**The line under comment.** For noninteracting electrons and energy-independent, spin-resolved transmissions $T_n$,

$$S=\frac{2e^2}{h}\Big[2k\Theta\sum_n T_n^2+eV\coth\frac{eV}{2k\Theta}\sum_n T_n(1-T_n)\Big].$$

Here $\Theta$ is the temperature, $e>0$, $\mu_L-\mu_R=eV>0$, and $S=2\lim_{t\to\infty}\mathrm{Var}(Q)/t$ for the charge $Q$ passed in time $t$.

**"Counting wave packets": what is one count?** In a long time $t$, each reservoir sends $t\,dE/h$ orthogonal packets per channel and energy interval $dE$. One count is a pair of packets, one from $L$ and one from $R$, filled independently with probabilities $f_L$ and $f_R$. The smallest model is therefore two modes with four Fock states. Take one edge channel at filling factor 1, split by a constriction with $T=1/2$:

$$\begin{pmatrix}b_L\\b_R\end{pmatrix}=\frac1{\sqrt2}\begin{pmatrix}1&i\\i&1\end{pmatrix}\begin{pmatrix}a_L\\a_R\end{pmatrix}.$$

**"With Pauli exclusion": where does it enter?** The number transferred to the right is outgoing minus incoming,

$$N=b_R^\dagger b_R-a_R^\dagger a_R=\sum_{ij}a_i^\dagger A_{ij}a_j,\qquad A=\frac12\begin{pmatrix}1&-i\\i&-1\end{pmatrix},\qquad A^2=\tfrac12\mathbb 1.$$

$N$ gives zero on the empty state. It also gives zero on the doubly filled state, because two electrons must fill both outgoing modes. Singly filled pairs alone contribute to $\langle N^2\rangle$:

$$\langle N^2\rangle=\tfrac12(f_L+f_R-2f_Lf_R),\qquad \langle N\rangle=\tfrac12(f_L-f_R).$$

**"Integrating over energy": the skipped step.** For Fermi functions, $f_L(1-f_R)=e^{eV/k\Theta}f_R(1-f_L)$, and these two products differ by $f_L-f_R$. Hence

$$f_L+f_R-2f_Lf_R=(f_L-f_R)\coth\frac{eV}{2k\Theta}.$$

Over all energies, $\int(f_L-f_R)\,dE=eV$ and $\int f(1-f)\,dE=k\Theta$, so

$$\int(f_L-f_R)^2dE=eV\coth\frac{eV}{2k\Theta}-2k\Theta.$$

With $S=(2e^2/h)\int\mathrm{Var}(N)\,dE$, the model gives

$$S=\frac{e^2}{2h}\Big[2k\Theta+eV\coth\frac{eV}{2k\Theta}\Big],\qquad I=\frac{e^2V}{2h}.$$

This is the general line with a single $T_1=1/2$.

**"Numbers."** At $\Theta=$ 0.05 K and $V=$ 0.02 mV, $eV/k\Theta=$ 4.64. Then $I=$ 0.387 nA and $S=$ 9.00 × 10⁻²⁹ A²/Hz. Direct integration of the pair variance gives 9.00 × 10⁻²⁹ A²/Hz. The ratio $S/2eI$ is 0.725, above $1/2$ because the temperature is finite.

**"Hence the sums over $n$."** For general $T$, the same steps give $A^2=T\,\mathbb 1$ and $\langle N\rangle=T(f_L-f_R)$, so

$$\mathrm{Var}(N)=T(f_L+f_R-2f_Lf_R)-T^2(f_L-f_R)^2.$$

A singular value decomposition of the transmission matrix splits many channels into such pairs. Each reservoir fills all its modes equally, so the pairs stay independent and their variances add.

**"$F$ vanishes on plateaus": but does $S$?** The Fano factor is the zero-temperature ratio

$$F=\lim_{\Theta\to0}\frac{S}{2eI}=\frac{\sum_nT_n(1-T_n)}{\sum_nT_n}.$$

The model has $F=1/2$. If every $T_n$ is 0 or 1, with at least one open channel, $F=0$. At finite temperature $S=4k\Theta G$ remains, with $G=(e^2/h)\sum_nT_n$, whatever the bias.

Setting $T_n=1$ removes the bias-dependent term, as the plot of $S$ against $V$ shows for a single channel at $\Theta=$ 0.05 K: the plateau noise is flat but not zero. At $T=1/2$ the noise starts at half the plateau value, rises with bias and eventually exceeds it, while staying above the zero-temperature line $S=2eIF$ with $F=1/2$.

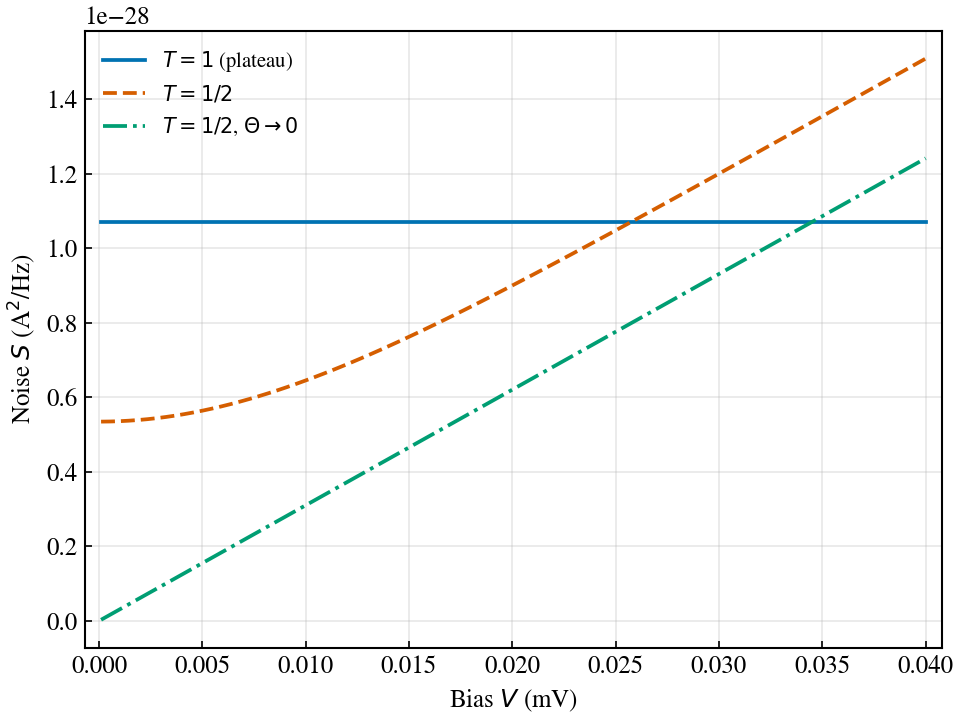

